# Rank the heat barriers in three superlattices

Steady heat flow crosses three stacks of SrTiO₃ and CaTiO₃, with equal layer thicknesses within each stack. The temperature profiles are calculated by adding resistances in series, with rough room-temperature values for the two conductivities and the interface resistance. These values are kept the same for every layer thickness.

Each profile contains three kinds of segment: gentle slopes, steep slopes and vertical steps.

**Task.** For each curve, add up the temperature drop belonging to each kind of segment, from 0 to 80 nm, including the step at 80 nm. Rank the three totals from largest to smallest. Which curves share the same ranking?

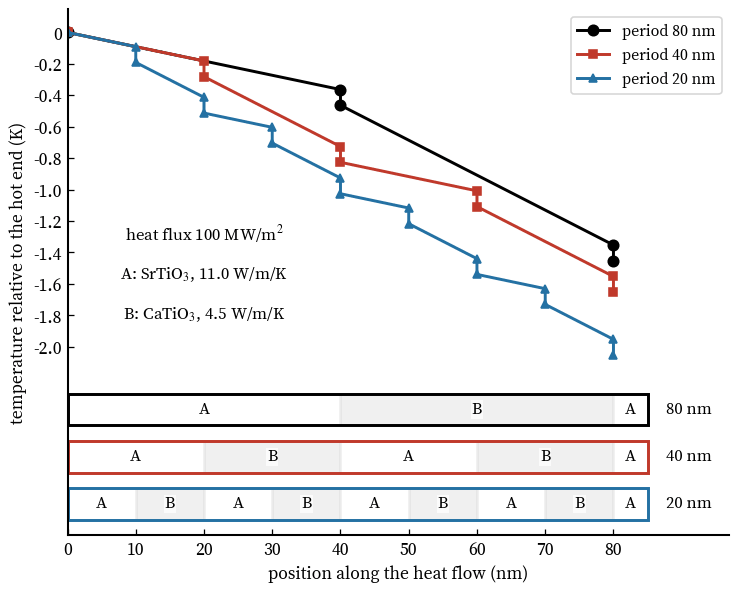

**Line of reasoning**

Start with the black curve, which has just one gentle and one steep stretch. The gentle one loses about 0.36 K and the steep one about 0.89 K. The same flux passes through both, so the steeper slope marks the poorer conductor, CaTiO₃.

These two totals also hold for red and blue. The strips below the curves show why: cutting the layers thinner rearranges the materials, but every stack still contains 40 nm of each. Parallel slopes in all three curves confirm that each material keeps its conductivity.

Only the steps are left to tell the stacks apart. They all have the same height, so their total follows from counting them. Each halving of the period doubles the count.

- **Black:** steep slopes, gentle slopes, steps.
- **Red:** steep slopes, steps, gentle slopes. The last two are close.
- **Blue:** the same order as red, but now the steps nearly match the steep slopes.

So red and blue share a ranking. With $L$ for the period, the total drop over 80 nm is

$$\Delta T \approx 1.25\ \text{K} + 0.1\ \text{K}\times\frac{160\ \text{nm}}{L}.$$

The first term belongs to the material, the second to the interfaces, two per period. Only the second depends on how finely the stack is divided.

**A new case**

A fourth stack, with the same materials, total thickness and flux, ends at −2.85 K just past its interface at 80 nm. What is its period, and how do its segments rank?

*Answer.* Removing the layers' 1.25 K leaves 1.6 K, or 16 steps. That means 8 periods of 10 nm each. The steps now rank first, ahead of the steep and gentle slopes, and account for more than half of the drop.

This stack has layers only 5 nm thick. There, long phonon free paths and coherent waves, both left out of the series law, may change the result, so the 10 nm period is the law's answer and needs checking in a real sample.